# Low-frequency capacitance of a p-type semiconductor surface: margin comments

The line under comment is

$$C_s=\frac{\varepsilon_s}{\sqrt2\,L}\,\frac{\left|1-e^{-u}+r\,(e^{u}-1)\right|}{F(u)},\qquad F^2=e^{-u}+u-1+r\,(e^{u}-u-1),$$

with $u=q\psi_s/kT$, $r=n_0/p_0$ and $L=\sqrt{\varepsilon_s kT/(q^2p_0)}$. Here $C_s$ is a capacitance per area, $\psi_s$ is the surface potential relative to the bulk, $q>0$ is the elementary charge, $\varepsilon_s$ is the full permittivity of the semiconductor, and $n_0$, $p_0$ are the bulk electron and hole densities. The root $F$ is taken non-negative. At $u=0$ the expression stands for its limit.

## 1. On "low-frequency"

The words name a premise: the gate voltage changes so slowly that electrons and holes stay in equilibrium with the bulk. One flat Fermi level $E_F$ then serves both carriers at every instant, and $C_s$ is a derivative of the equilibrium charge.

The remaining premises are these. The semiconductor fills the half space $x>0$, with the insulator at $x<0$. All quantities depend on $x$ alone. The ionised doping is uniform and independent of bias, with net acceptors, so that $0<r<1$. The deep bulk is neutral. Both carriers obey Boltzmann statistics:

$$n=N_c\,e^{-(E_c-E_F)/kT},\qquad p=N_v\,e^{-(E_F-E_v)/kT}.$$

A potential $\psi(x)$, zero in the bulk, lowers both band edges by $q\psi$. With $w(x)=q\psi(x)/kT$, this gives

$$n=n_0e^{w},\qquad p=p_0e^{-w},\qquad w(0)=u.$$

## 2. On the constant terms $1$ and $-r$ in the numerator

Together they represent the net dopant charge. Bulk neutrality requires $N_D^+-N_A^-=n_0-p_0$, and the charge density becomes

$$\rho=q\,(p-n+n_0-p_0)=-qp_0\,g(w),\qquad g(w)=1-e^{-w}+r\,(e^{w}-1).$$

Poisson's equation $\psi''=-\rho/\varepsilon_s$, multiplied by $q/kT$, is therefore

$$w''=\frac{g(w)}{L^2}.$$

## 3. On "multiply by the derivative and integrate"

Multiplication by $w'$ turns both sides into total derivatives. Define

$$G(w)=\int_0^{w}g(t)\,dt=e^{-w}+w-1+r\,(e^{w}-w-1).$$

Then

$$\tfrac12 (w')^2-\frac{G(w)}{L^2}=K$$

with a constant $K$. Its value follows from $w\to0$ in the bulk. There $G\to0$, hence $(w')^2\to2K$, which excludes $K<0$. If $K$ were positive, $w'$ would keep one sign and stay away from zero at large $x$, and $w$ would grow without bound. Hence $K=0$. The vanishing bulk field is thus a consequence of $w\to0$.

Since $F^2=G$, the first integral reads $|w'|=\sqrt2\,F(w)/L$.

## 4. On the choice of the root

The second derivative $G''=e^{-w}+r\,e^{w}$ is positive, and $G(0)=G'(0)=0$. So $G>0$ for every $w\neq0$, and $F$ is real.

Let $u\neq0$. If $w$ vanished at some finite depth, the first integral would give $w'=0$ there as well. The uniqueness theorem for differential equations with a smooth right-hand side would then force $w=0$ everywhere, against $u\ne0$. So $w$ keeps the sign $s=\operatorname{sgn}u$. Since $w'$ cannot vanish either, and $w$ tends to zero, $w'$ has the opposite sign:

$$w'=-s\,\frac{\sqrt2\,F(w)}{L}.$$

The field $E=-\psi'$ at the surface is

$$E_s=s\,\frac{\sqrt2\,kT}{qL}\,F(u).$$

## 5. On the minus sign in the definition of $C_s$

Gauss's law across the semiconductor gives its charge per area,

$$Q_s=\int_0^\infty\rho\,dx=\varepsilon_s\,[E(\infty)-E_s]=-\varepsilon_sE_s.$$

Positive band bending goes with negative charge. The definition $C_s=-dQ_s/d\psi_s$ counts the opposite charge that arrives on the gate.

## 6. On the absolute value and the lone $\sqrt2$

For $u\ne0$, differentiation of $F=\sqrt G$ gives $dF/du=g(u)/(2F)$. Then

$$C_s=\varepsilon_s\frac{dE_s}{d\psi_s}=s\,\frac{\sqrt2\,\varepsilon_s}{L}\,\frac{dF}{du}=\frac{\varepsilon_s}{\sqrt2\,L}\,\frac{s\,g(u)}{F(u)}.$$

The $\sqrt2$ of the field, divided by the 2 from the square root, leaves $1/\sqrt2$. Both parts of $g$, namely $1-e^{-u}$ and $r(e^u-1)$, have the sign of $u$. So $s\,g=|g|$, and the stated formula is proved for $u\neq0$.

## 7. On the quotient 0/0 at flat band

Expansion about $u=0$ gives

$$g=(1+r)u-\tfrac12(1-r)u^2+\dots,\qquad G=\tfrac12(1+r)u^2-\tfrac16(1-r)u^3+\dots$$

The factor $|u|$ cancels between numerator and denominator, and

$$C_s=\frac{\varepsilon_s\sqrt{1+r}}{L}\left[1-\frac{1-r}{1+r}\,\frac u3+\dots\right].$$

The same expansion holds on both sides of $u=0$, so the absolute value produces no kink. The flat-band capacitance contains the screening length $L/\sqrt{1+r}$, to which both carriers contribute.

## 8. On what the quotient means

The relation between $E$ and $\psi$ along the profile does not contain the bias. A step in surface potential therefore changes $E_s$ just as a step along the profile does:

$$\frac{dE_s}{d\psi_s}=\left.\frac{dE/dx}{d\psi/dx}\right|_{0}=-\frac{\rho(0)}{\varepsilon_sE_s},\qquad\text{so}\qquad C_s=-\frac{\rho(0)}{E_s}.$$

The numerator of the formula is the surface charge density, and the denominator is the surface field.

A second reading comes from integration by parts. Near the bulk $w'\approx-\sqrt{1+r}\,w/L$, so $w$ decays exponentially and $x\psi'\to0$. Hence

$$\int_0^\infty x\,\psi''\,dx=\psi_s,\qquad\text{or}\qquad \psi_s=-\frac1{\varepsilon_s}\int_0^\infty x\,\rho\,dx.$$

For a small change $\delta\rho$ of the profile,

$$\frac{\varepsilon_s}{C_s}=-\varepsilon_s\frac{\delta\psi_s}{\delta Q_s}=\frac{\int x\,\delta\rho\,dx}{\int\delta\rho\,dx}.$$

The length $\varepsilon_s/C_s$ is the mean depth of the added charge.

## 9. On "the curve passes through a minimum"

That there is one minimum, and where it lies, can be proved. For $u\neq0$,

$$\frac{dC_s}{du}=\frac{\varepsilon_s}{\sqrt2\,L}\,\frac{s\,H}{2G^{3/2}},\qquad H=2GG''-(G')^2.$$

The derivative of $H$ is short, because two terms cancel:

$$H'=2GG'''=2G\,(r\,e^{u}-e^{-u}).$$

Let $u_B=\tfrac12\ln(1/r)$, the band bending at which the surface densities $n$ and $p$ are equal. Apart from the point $u=0$, where $G=0$, $H$ falls for $u<u_B$ and rises for $u>u_B$. With $H(0)=0$ this gives three statements:

- For $u<0$, $H>0$ and $s=-1$, so $C_s$ falls with $u$.
- For $0<u\le u_B$, $H<0$ and $s=1$, so $C_s$ still falls.
- Beyond $u_B$, $H$ rises and can cross zero at most once.

It does cross before $2u_B$. At $u=2u_B$, $e^{u}=1/r$, and direct substitution yields

$$G=2u_B(1-r),\qquad G'=2(1-r),\qquad G''=1+r,$$

$$H=2(1-r)\left[(1+r)\ln\frac1r-2(1-r)\right].$$

The bracket is positive. To see this, put $y=1/r>1$. The function $\ln y-2(y-1)/(y+1)$ vanishes at $y=1$ and has the derivative $(y-1)^2/[y(y+1)^2]>0$.

So $C_s$ has one minimum, at a bending $u_m$ with

$$u_B<u_m<2u_B,\qquad 2G(u_m)G''(u_m)=[G'(u_m)]^2.$$

At the minimum electrons already outnumber holes at the surface.

## 10. On dropping the terms with $r$

A small $r$ does not justify this, since $r$ is multiplied by $e^u$. At $u=2u_B$ the two parts of $g$ are both equal to $1-r$: the excess electrons, $n-n_0$, supply half of the surface charge density, whatever the value of $r$. What $r$ sets is the bending at which this happens. The product of the carrier densities in comment 1 gives

$$r=\frac{N_cN_v}{p_0^2}\,e^{-E_g/kT},\qquad 2u_B=\frac{E_g}{kT}-\ln\frac{N_cN_v}{p_0^2}.$$

With the other parameters fixed, a smaller gap $E_g$ enlarges $r$ and brings electron charge in at smaller bending.

## 11. On the step from $C_s$ to the measured $C$

Let the gate be a metal without internal voltage drop, let the insulator have capacitance $C_i$ per area, and let any charge in it or at its interface be independent of bias. Then $dQ_G=-dQ_s$. Measured from the flat-band voltage $V_{FB}$,

$$V_G-V_{FB}=\psi_s-\frac{Q_s}{C_i}.$$

Division of $dV_G$ by $dQ_G$ gives

$$\frac1C=\frac1{C_i}+\frac1{C_s}.$$

$C$ rises with $C_s$, and $dV_G/d\psi_s=1+C_s/C_i$ is positive. The curve $C(V_G)$ therefore has one minimum too, at the same $u_m$.

## 12. In numbers: p-type Ge under Al₂O₃

Take $p_0$ = 10¹⁶ cm⁻³ and 300 K. The compiled values for Ge are a gap of 0.66 eV (Wing 2021) and a static dielectric constant of 16.2 (Ioffe Institute). The effective densities of states are assumed: $N_c$ = 10¹⁹ cm⁻³ and $N_v$ = 5 × 10¹⁸ cm⁻³. The Al₂O₃ film is 5 nm thick, with an assumed relative permittivity of 9. The results are those of this model stack.

The density ratio is $r$ = 4.09 × 10⁻⁶, the length $L$ is 48.1 nm, and $C_i$ is 1590 nF cm⁻². The root of the minimum condition between $u_B$ and $2u_B$ is $u_m$ = 9.67. The fourth column below repeats $C_s$ with $r$ set to zero in the formula, at the same $u$.

| Surface condition | $u$ | $C_s$ (nF cm⁻²) | $C_s$ with $r=0$ (nF cm⁻²) | $C$ (nF cm⁻²) |
|---|---|---|---|---|
| flat band | 0 | 298 | 298 | 251 |
| $n=p$, $u_B$ | 6.20 | 92.4 | 92.2 | 87.3 |
| minimum, $u_m$ | 9.67 | 75.9 | 71.6 | 72.5 |
| $n=p_0$, $2u_B$ | 12.4 | 120 | 62.4 | 111 |

From flat band to $2u_B$ neither carrier density exceeds $p_0$, which is below one hundredth of both $N_c$ and $N_v$. The Boltzmann premise is thus consistent with every row.

At the minimum $\psi_s$ is 0.250 V and $V_G-V_{FB}$ is 0.270 V. The added charge has a mean depth of 189 nm. At $2u_B$ the electron terms multiply $C_s$ by 1.92, although $r$ itself is far below one.

The full $C_s$ turns upward at $u_m$, whereas the curve with $r=0$ keeps falling. Both are plotted against the band bending $u$ for the Ge model, with $p_0$ = 10¹⁶ cm⁻³, $T$ = 300 K and a gap of 0.66 eV held fixed. They are nearly indistinguishable up to $u_B$ and clearly apart at $2u_B$.

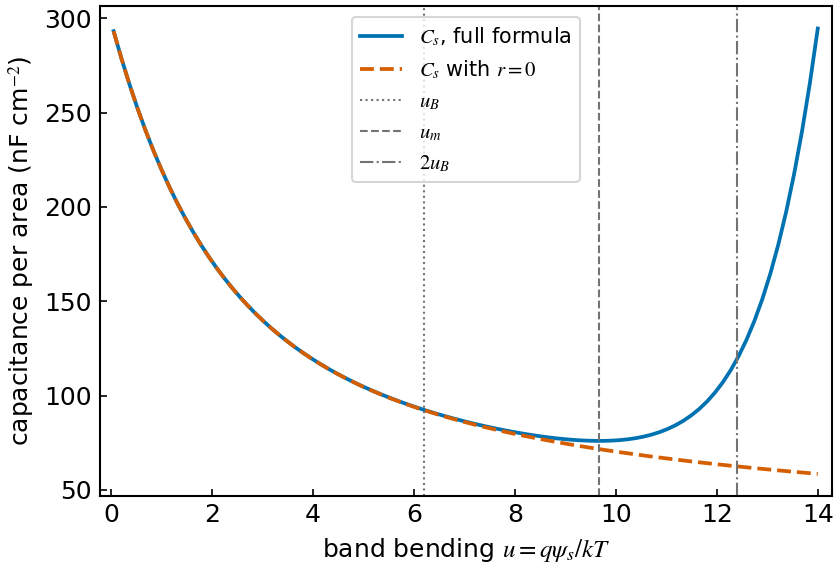

With the other parameters fixed, the gap sets where this occurs. If it is raised to an assumed 1.1 eV, $r$ drops to 1.66 × 10⁻¹³ and the minimum moves from $u_m$ = 9.67 to 25.6. In this sense $n_0/p_0$ is large in the Ge model: it is small beside one, yet large enough to bring the minimum to a surface potential of 0.250 V instead of 0.661 V.